Inferring B, C and ζ from the levels of a 5d⁸ ion

Take Pt²⁺ ions in a platinum sputter plasma, each treated as an isolated ion with the single configuration 5d⁸. Four of its levels are given below. The task is to find the Coulomb parameters B and C and the spin–orbit parameter ζ > 0, together with their uncertainties.

All energies are stated as wavenumbers, E/(hc), in cm⁻¹. The zero is the lowest level, which has J = 4. The readings are made for this exercise and rounded to the nearest 10 cm⁻¹:

T₃ = 9140 cm⁻¹, the J = 3 level
T₁ = 17950 cm⁻¹, the J = 1 level
T₄ = 20220 cm⁻¹, the upper J = 4 level
T₀ = 15520 cm⁻¹, the lower J = 0 level

Each reading has a standard uncertainty u = 10 cm⁻¹, and the four errors are independent. The first three readings fix the parameters. T₀ is held back as a check.

1. Build the matrices for two electrons

Start with d². With Slater integrals F⁰, F² and F⁴, the Coulomb energy of a term with orbital quantum number L is

E(L) = (−1)^L Σₖ 25 (2 k 2; 0 0 0)² {2 2 k; 2 2 L} Fᵏ, k = 0, 2, 4,

where round brackets denote a 3j symbol and braces a 6j symbol, with the rows separated by a semicolon. Define the Racah parameters by

C = 5F⁴/63, B = F²/49 − C/7, A = F⁰ − 7C/5.

The five terms then have the energies

³F: A − 8B
³P: A + 7B
¹G: A + 4B + 2C
¹D: A − 3B + 2C
¹S: A + 14B + 7C

The spin–orbit operator is ζ Σ l·s, with angular momenta in units of ħ. For two electrons,

Σ l·s = ½ L·S + ½ (l₁ − l₂)·(s₁ − s₂).

The factor s₁ − s₂ is odd under exchange of the two spins, so the second part connects triplets with singlets only. Inside the triplets ½ L·S remains, and it is diagonal:

³F₄: 3ζ/2, ³F₃: −ζ/2, ³F₂: −2ζ
³P₂: ζ/2, ³P₁: −ζ/2, ³P₀: −ζ

The singlets have diagonal element zero.

Pause and predict: can you find the triplet–singlet elements without constructing a single wave function?

Yes. The eigenvalues of Σ l·s alone are known from jj coupling. One d electron has l·s = 1 for j = 5/2 and −3/2 for j = 3/2. The Pauli principle allows J = 0, 2, 4 for (5/2)², J = 0, 2 for (3/2)², and J = 1, 2, 3, 4 for the mixed pair. The eigenvalues are therefore

J = 4: 2 and −1/2
J = 0: 2 and −3
J = 2: 2, −1/2 and −3

For J = 4 the determinant gives −x² = 2·(−1/2) = −1, so the off-diagonal element is ζ. For J = 0 it gives −x² = −6, so the element is √6 ζ.

For J = 2 let a ζ connect ³F₂ with ¹D₂, and b ζ connect ³P₂ with ¹D₂. The sum of the squared eigenvalues requires a² + b² = 9/2, and the determinant requires 2b² − a²/2 = 3. Hence a² = 12/5 and b² = 21/10. The signs of a and b can be made positive by choosing the phases of the basis states.

2. Turn d² into d⁸

Pause and predict: which parts of these matrices change when two electrons become two holes?

A filled shell has Σ l·s = 0, so two vacancies contribute minus the spin–orbit energy of the two missing electrons. A hole state is the time reverse of the missing orbital, and time reversal leaves l·s unchanged. Thus ζ becomes −ζ. The hole–hole repulsion has the same form as the electron–electron repulsion. The interaction with the filled shell is equal for all d holes and adds a common constant, which A now absorbs.

For d⁸ the blocks are:

J = 4: diagonal A − 8B − 3ζ/2 (³F₄) and A + 4B + 2C (¹G₄), off-diagonal −ζ
J = 3: A − 8B + ζ/2 (³F₃)
J = 1: A + 7B + ζ/2 (³P₁)
J = 0: diagonal A + 7B + ζ (³P₀) and A + 14B + 7C (¹S₀), off-diagonal −√6 ζ
J = 2: diagonal A − 8B + 2ζ (³F₂), A + 7B − ζ/2 (³P₂) and A − 3B + 2C (¹D₂), off-diagonal −√(12/5) ζ between ³F₂ and ¹D₂, −√(21/10) ζ between ³P₂ and ¹D₂, and zero between ³F₂ and ³P₂

3. Read off B

Pause and predict: which pair of readings gives one parameter without any knowledge of the other two?

J = 3 and J = 1 each occur once, so these levels do not mix within the configuration. Both carry +ζ/2, which cancels in the difference:

T₁ − T₃ = 15B, so B = (T₁ − T₃)/15 = 587.3 cm⁻¹.

4. Find ζ from the J = 4 pair

If the lowest level were pure ³F₄, the interval T₃ would equal 2ζ.

Pause and predict: does the estimate ζ = T₃/2 come out too large or too small?

Mixing pushes the lowest J = 4 level below its diagonal element. Call this depression p. Since the lowest level is the zero of energy, p is also the value of the ³F₄ diagonal element. The J = 3 level lies 2ζ above that element, so

p = T₃ − 2ζ.

The eigenvalues of the J = 4 block are 0 and T₄. Its trace makes the other diagonal element T₄ − p, and its zero determinant gives

p(T₄ − p) = ζ².

The right side is positive, so p lies between 0 and T₄. Therefore ζ < T₃/2, and the simple estimate is too large by p/2.

Insert p = T₃ − 2ζ and collect powers of ζ:

5ζ² + 2(T₄ − 2T₃)ζ − T₃(T₄ − T₃) = 0.

For 0 < T₃ < T₄ the product of the roots is negative, so there is one positive root:

ζ = (2T₃ − T₄ + s)/5, s = √(T₄² + T₃T₄ − T₃²).

The readings give ζ = 4129 cm⁻¹ and p = 882 cm⁻¹. The simple estimate would have been 4570 cm⁻¹.

The same block gives the composition of the lowest level. Its amplitudes satisfy c(¹G₄)/c(³F₄) = p/ζ. With ζ² = p(T₄ − p), the ³F₄ weight is

ζ²/(ζ² + p²) = 1 − p/T₄ = 0.956.

5. Find C

Pause and predict: which matrix element of the J = 4 block contains C?

It is the ¹G₄ diagonal element. The J = 3 level gives A − 8B = T₃ − ζ/2 on the chosen energy scale, so the ¹G₄ element is T₃ − ζ/2 + 12B + 2C. Set this equal to T₄ − p = T₄ − T₃ + 2ζ:

C = (T₄ − 2T₃)/2 + 5ζ/4 − 6B = 2607 cm⁻¹.

6. Carry the errors through

The errors are propagated to first order. For B the two independent errors combine to

u(B) = √2 u/15 = 0.94 cm⁻¹.

For ζ, differentiate the quadratic equation. Its derivative with respect to ζ is 10ζ + 2(T₄ − 2T₃) = 2s. Writing ζ₃ = ∂ζ/∂T₃ and ζ₄ = ∂ζ/∂T₄,

ζ₃ = (4ζ + T₄ − 2T₃)/(2s) = 0.409
ζ₄ = p/(2s) = 0.0195

Pause and predict: which reading should be improved first if ζ is the quantity you want?

It is T₃. An error there counts more than ten times as much as an equal error in T₄. Together they give

u(ζ) = u √(ζ₃² + ζ₄²) = 4.1 cm⁻¹.

The shift p/2 found in section 4 is more than fifty times this uncertainty, so, within this model, neglecting the mixing shifts ζ by far more than the reading errors do.

For C, remember that B and ζ share the reading T₃. Adding their separate uncertainties in quadrature would ignore that link. Differentiate with respect to the readings instead:

C₁ = ∂C/∂T₁ = −2/5
C₃ = ∂C/∂T₃ = 5ζ₃/4 − 3/5 = −0.089
C₄ = ∂C/∂T₄ = 1/2 + 5ζ₄/4 = 0.524

u(C) = u √(C₁² + C₃² + C₄²) = 6.7 cm⁻¹.

The inferred B and C are correlated too. Their covariance is −(u²/15)(2/5 + C₃), which corresponds to a correlation coefficient of −0.33.

7. Test the model on the reading held back

Three readings and three parameters leave nothing to contradict the model. T₀ supplies the missing test. On the chosen energy scale the diagonal elements for J = 0 are

P = T₁ + ζ/2 for ³P₀
Q = T₃ − ζ/2 + 22B + 7C for ¹S₀

The lower eigenvalue is

T₀(model) = (P + Q)/2 − r, r = √[((Q − P)/2)² + 6ζ²].

This gives 15515 cm⁻¹, against the reading of 15520 cm⁻¹.

Pause and predict: is it enough to compare the difference with u?

No, because the prediction inherits errors from T₁, T₃ and T₄. Let w = ½ + (Q − P)/(4r) be the ³P₀ weight in the lower state. The Hellmann–Feynman theorem gives the first-order change

δT₀(model) = w δP + (1 − w) δQ − 2√(6w(1 − w)) δζ.

Substituting the derivatives already found gives the sensitivities to the three readings:

k₁ = w − 4(1 − w)/3 = 0.614
k₃ = wζ₃/2 + (1 − w)(7C₃ − 7/15 − ζ₃/2) − 2√(6w(1 − w)) ζ₃ = −0.787
k₄ = wζ₄/2 + (1 − w)(7C₄ − ζ₄/2) − 2√(6w(1 − w)) ζ₄ = 0.578

The reading T₀ has its own independent error, so the uncertainty of the difference is

u √(1 + k₁² + k₃² + k₄²) = 15 cm⁻¹.

The difference, reading minus model, is 5.2 cm⁻¹. It is smaller in size than its standard uncertainty, so the fourth reading is consistent with the three parameters.

8. Use the parameters on J = 2

The ³F₂ diagonal element lies 3ζ/2 above the J = 3 level.

Pause and predict: does the lowest J = 2 level also lie above J = 3?

Diagonalising the J = 2 block with the inferred parameters gives levels at 6128, 14532 and 23722 cm⁻¹. The lowest lies below T₃. Coupling to ¹D₂, which also brings in ³P₂, has reversed the order suggested by the diagonal elements.

ζ is varied in the plot, with B = 587.3 cm⁻¹ and C = 2607 cm⁻¹ held fixed, and energies are measured from the lowest J = 4 level at each ζ. The lowest J = 2 level starts out above J = 3 but crosses below it before ζ reaches the inferred value, whereas the ³F₂ diagonal element stays above J = 3 for every ζ > 0 shown.

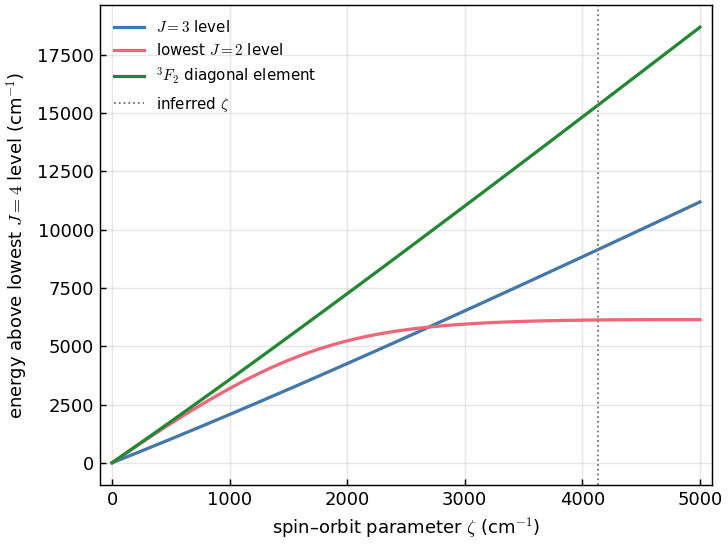

9. One last prediction

Suppose a recalibration raises T₁ by 30 cm⁻¹ and leaves T₃ and T₄ unchanged. What happens to the three parameters?

B rises by one fifteenth of this shift, 2 cm⁻¹. ζ does not change, because T₁ does not enter its equation. C falls by six times the rise in B, 12 cm⁻¹, which keeps the ³F–¹G separation 12B + 2C fixed.

For the readings as given, the solution is

B = 587.3 ± 0.9 cm⁻¹
C = 2607 ± 7 cm⁻¹
ζ = 4129 ± 4 cm⁻¹

These are the parameters of the single-configuration model for the made-up readings.